# Congruent sublimation of GaP in vacuum: can I set the Ga and P₂ pressures equal?

**Question**

I am heating a GaP substrate in an MBE chamber with all shutters closed, and I take it to lose Ga atoms and P₂ molecules. The equilibrium constant fixes $p_{\mathrm{Ga}}\,p_{\mathrm{P_2}}^{1/2}$, but that is one equation for two pressures. Since the crystal is supposed to lose both elements equally, can I close the problem by setting the two pressures equal? I want the Ga pressure during congruent sublimation, and the temperature above which liquid gallium is left behind.

---

**Answer**

No. Congruent loss means equal *fluxes of atoms*, and equal pressures do not give equal fluxes. The attempt below that uses equal pressures is wrong: it underestimates the Ga pressure and overestimates the upper temperature.

## Premises

1. The vapour species are Ga atoms and P₂ molecules, both ideal gases. Nothing returns to the surface.
2. The surface is in equilibrium with the crystal at temperature $T$. The symbols $p_{\mathrm{Ga}}$ and $p_{\mathrm{P_2}}$ mean the pressures that would be in equilibrium with that surface, and $p_{\mathrm{Ga}}$ rises as the surface becomes richer in Ga.
3. The evaporation coefficients are one: each species leaves at the rate at which its equilibrium vapour would strike the surface.
4. A Ga-rich liquid forms, with no nucleation barrier, when $p_{\mathrm{Ga}}$ reaches $p_L$, the Ga pressure over the Ga-rich liquidus. Hence $p_{\mathrm{Ga}}\le p_L$.

Measure pressures in units of $p^\circ=1$ bar, writing $x=p_{\mathrm{Ga}}/p^\circ$, $y=p_{\mathrm{P_2}}/p^\circ$ and $x_L=p_L/p^\circ$. The law of mass action for $\mathrm{GaP(s)}\rightleftharpoons\mathrm{Ga(g)}+\tfrac12\mathrm{P_2(g)}$ is

$$K(T)=x\,y^{1/2}. \tag{1}$$

With $k$ the Boltzmann constant, take constant enthalpies and entropies for this reaction and for the evaporation of Ga from the liquid:

$$\ln K=\frac{\Delta S}{k}-\frac{\Delta H}{kT},\qquad \ln x_L=\frac{\Delta s}{k}-\frac{\Delta h}{kT}.$$

The masses are $m_{\mathrm{Ga}}$ = 69.723 amu and $m_{\mathrm{P_2}}$ = 61.948 amu. The four thermochemical parameters are assumed round values: $\Delta H$ = 4.6 eV and $\Delta S/k$ = 26 per formula unit, and $\Delta h$ = 2.7 eV and $\Delta s/k$ = 13 per Ga atom. Absolute pressures, fluxes and limiting temperatures below therefore belong to this model of GaP.

Both attempts need the combination

$$\ln\frac{K^{2/3}}{x_L}=\sigma-\frac{E}{kT},\qquad E=\tfrac23\Delta H-\Delta h,\qquad \sigma=\frac{\tfrac23\Delta S-\Delta s}{k}. \tag{2}$$

In the model $E$ = 0.367 eV and $\sigma$ = 4.33, both positive.

## The wrong attempt

"The crystal loses gallium and phosphorus equally, so the two partial pressures are equal:"

$$x=y. \qquad\textbf{(wrong)} \tag{W1}$$

Equation (1) then reads $K=x^{3/2}$, so

$$x_w=y_w=K^{2/3}. \qquad\textbf{(wrong)} \tag{W2}$$

"Liquid appears when $x_w=x_L$." By (2), this happens at

$$T_w=\frac{E}{k\sigma}, \qquad\textbf{(wrong)} \tag{W3}$$

which is 981.9 K in the model.

## The symptom

Count the atoms that leave this supposedly congruent surface. A gas of number density $n=p/kT$ has a Maxwell distribution of the velocity component $v$ normal to the surface, so its particles strike at the Hertz–Knudsen rate

$$J=\frac{p}{kT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}\,dv=\frac{p}{\sqrt{2\pi mkT}}.$$

By premise 3 this is also the outgoing particle flux. Each P₂ molecule carries two atoms, so the atomic fluxes are

$$\Phi_{\mathrm{Ga}}=\frac{x\,p^\circ}{\sqrt{2\pi m_{\mathrm{Ga}}kT}},\qquad \Phi_{\mathrm P}=\frac{2\,y\,p^\circ}{\sqrt{2\pi m_{\mathrm{P_2}}kT}}. \tag{3}$$

Their ratio is

$$\frac{\Phi_{\mathrm P}}{\Phi_{\mathrm{Ga}}}=r\,\frac{y}{x},\qquad r=2\sqrt{\frac{m_{\mathrm{Ga}}}{m_{\mathrm{P_2}}}}. \tag{4}$$

For Ga and P₂, $r$ = 2.12. With $x=y$, the surface loses 2.12 phosphorus atoms for each gallium atom, whatever the temperature. A fraction $1-1/r$, or 52.9 %, of the gallium freed by decomposition stays behind. The solution contradicts the congruent loss it was meant to describe.

## The faulty line

The fault is (W1); the two lines after it follow correctly from it. At a given temperature, a partial pressure counts particles per volume. Turning that into atoms leaving per area and time takes two more factors: the number of atoms per particle, and the mean speed, which is proportional to $m^{-1/2}$.

Line (W1) drops both. They act in the same direction here, because P₂ carries two atoms and is also lighter than Ga.

## The mended derivation

**Pressures.** Set $\Phi_{\mathrm P}=\Phi_{\mathrm{Ga}}$. Equation (4) gives $x=ry$, and (1) becomes $K=x^{3/2}r^{-1/2}$. The congruent values are

$$\boxed{\,x_c=\left[2\sqrt{\frac{m_{\mathrm{Ga}}}{m_{\mathrm{P_2}}}}\,\right]^{1/3}K^{2/3}\,},\qquad y_c=r^{-2/3}K^{2/3}. \tag{5}$$

**Stability.** For a surface with any other $x$, put $y=K^2/x^2$ into (4):

$$\frac{\Phi_{\mathrm P}}{\Phi_{\mathrm{Ga}}}=\frac{rK^2}{x^3}=\left(\frac{x_c}{x}\right)^3. \tag{6}$$

If $x<x_c$, phosphorus leaves faster, the surface grows richer in Ga, and $x$ rises. If $x>x_c$, gallium leaves faster and $x$ falls. The surface therefore moves towards $x_c$, provided that premise 4 lets it get there, which requires $x_c\le x_L$.

**Upper temperature.** From (2) and (5),

$$\ln\frac{x_c}{x_L}=\sigma+\tfrac13\ln r-\frac{E}{kT}.$$

Since $E>0$, this increases with temperature. It passes through zero at

$$\boxed{\,T_c=\frac{E}{k\left(\sigma+\tfrac13\ln r\right)}\,} \tag{7}$$

and congruent sublimation is possible for $T\le T_c$. In the model, $T_c$ = 928.2 K.

Above $T_c$ the liquid holds $x$ at $x_L$, which is below $x_c$. Equation (6) then gives

$$\frac{\Phi_{\mathrm P}}{\Phi_{\mathrm{Ga}}}=\exp\left[\frac{3E}{k}\left(\frac1{T_c}-\frac1T\right)\right]>1, \tag{8}$$

and the surplus gallium collects as liquid.

## The size of the error

**In the pressures.** Dividing (W2) by (5) cancels $K$:

$$\frac{x_w}{x_c}=r^{-1/3},\qquad \frac{y_w}{y_c}=r^{2/3}.$$

The wrong Ga pressure is 22.2 % too low, and the wrong P₂ pressure is 65.1 % too high. These two figures follow from the masses and the premises, and are independent of the assumed enthalpies and entropies.

At 900 K, which is below $T_c$, the model gives:

| Quantity | Equal pressures (wrong) | Equal atomic fluxes |
|---|---|---|
| $p_{\mathrm{Ga}}$ (Pa) | 2.27 × 10⁻⁵ | 2.91 × 10⁻⁵ |
| $p_{\mathrm{P_2}}$ (Pa) | 2.27 × 10⁻⁵ | 1.37 × 10⁻⁵ |
| $\Phi_{\mathrm{Ga}}$ (cm⁻² s⁻¹) | 2.38 × 10¹³ | 3.06 × 10¹³ |
| $\Phi_{\mathrm P}$ (cm⁻² s⁻¹) | 5.06 × 10¹³ | 3.06 × 10¹³ |

**In the temperature.** From (W3) and (7),

$$\frac{T_w-T_c}{T_c}=\frac{\ln r}{3\sigma}.$$

In the model the wrong limit is too high by 5.79 %, or 53.7 K.

Compared with the equal-flux result $x_c$, the equal-pressure result $x_w$ is 22.2 % lower at every temperature, as the plot of both, divided by the model's liquidus value $x_L$, shows. The wrong curve therefore reaches $x/x_L=1$ only at $T_w$ = 981.9 K, while the correct one gets there at $T_c$ = 928.2 K. The parts of the curves above this line cannot be realized, because the liquid holds $x$ at $x_L$.

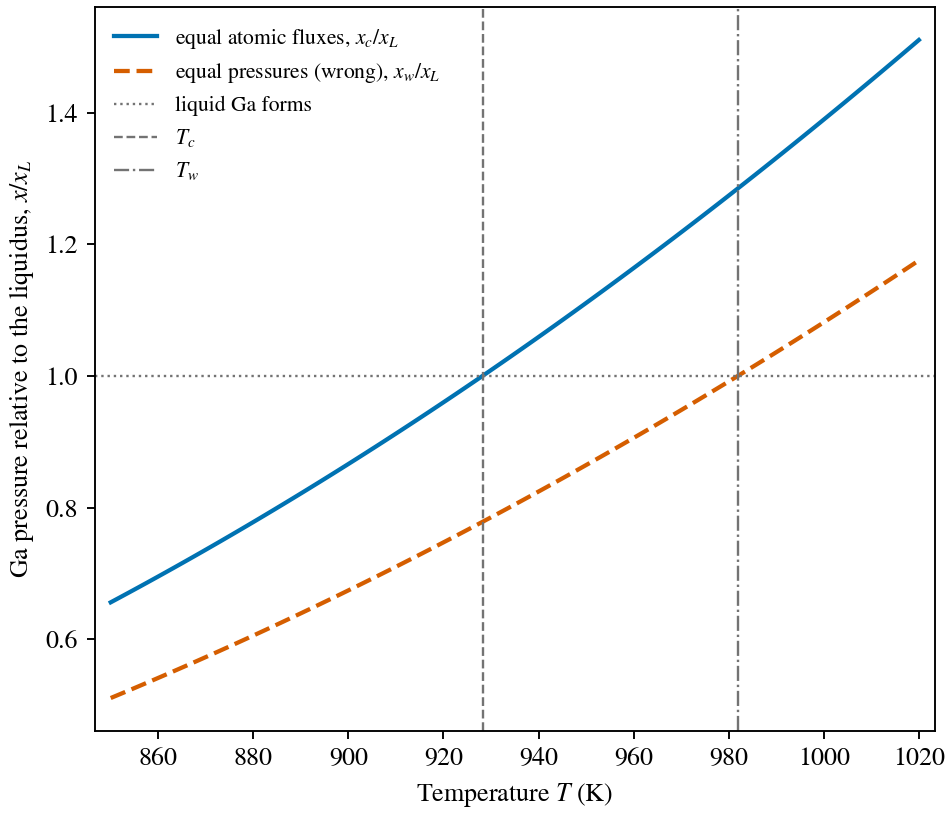

Most of this comes from the missing factor 2, which makes up 92.1 % of $\ln r$. Restoring that factor without the masses gives $x=2y$, the condition for equal numbers of Ga and P atoms in a closed volume of vapour. Used for loss into vacuum, it leaves a flux ratio of $r/2$ = 1.06 and a limit that is still 4.0 K too high.

**At the substrate.** Suppose you heat the model crystal to $T_w$, trusting it to be the last congruent temperature. There (8) gives $\Phi_{\mathrm P}/\Phi_{\mathrm{Ga}}=r$, with $\Phi_{\mathrm{Ga}}$ given by (3) at $x=x_L$. Gallium then accumulates as liquid at the rate $(r-1)\,\Phi_{\mathrm{Ga}}$, which is 6.93 × 10¹⁴ atoms per cm² per second.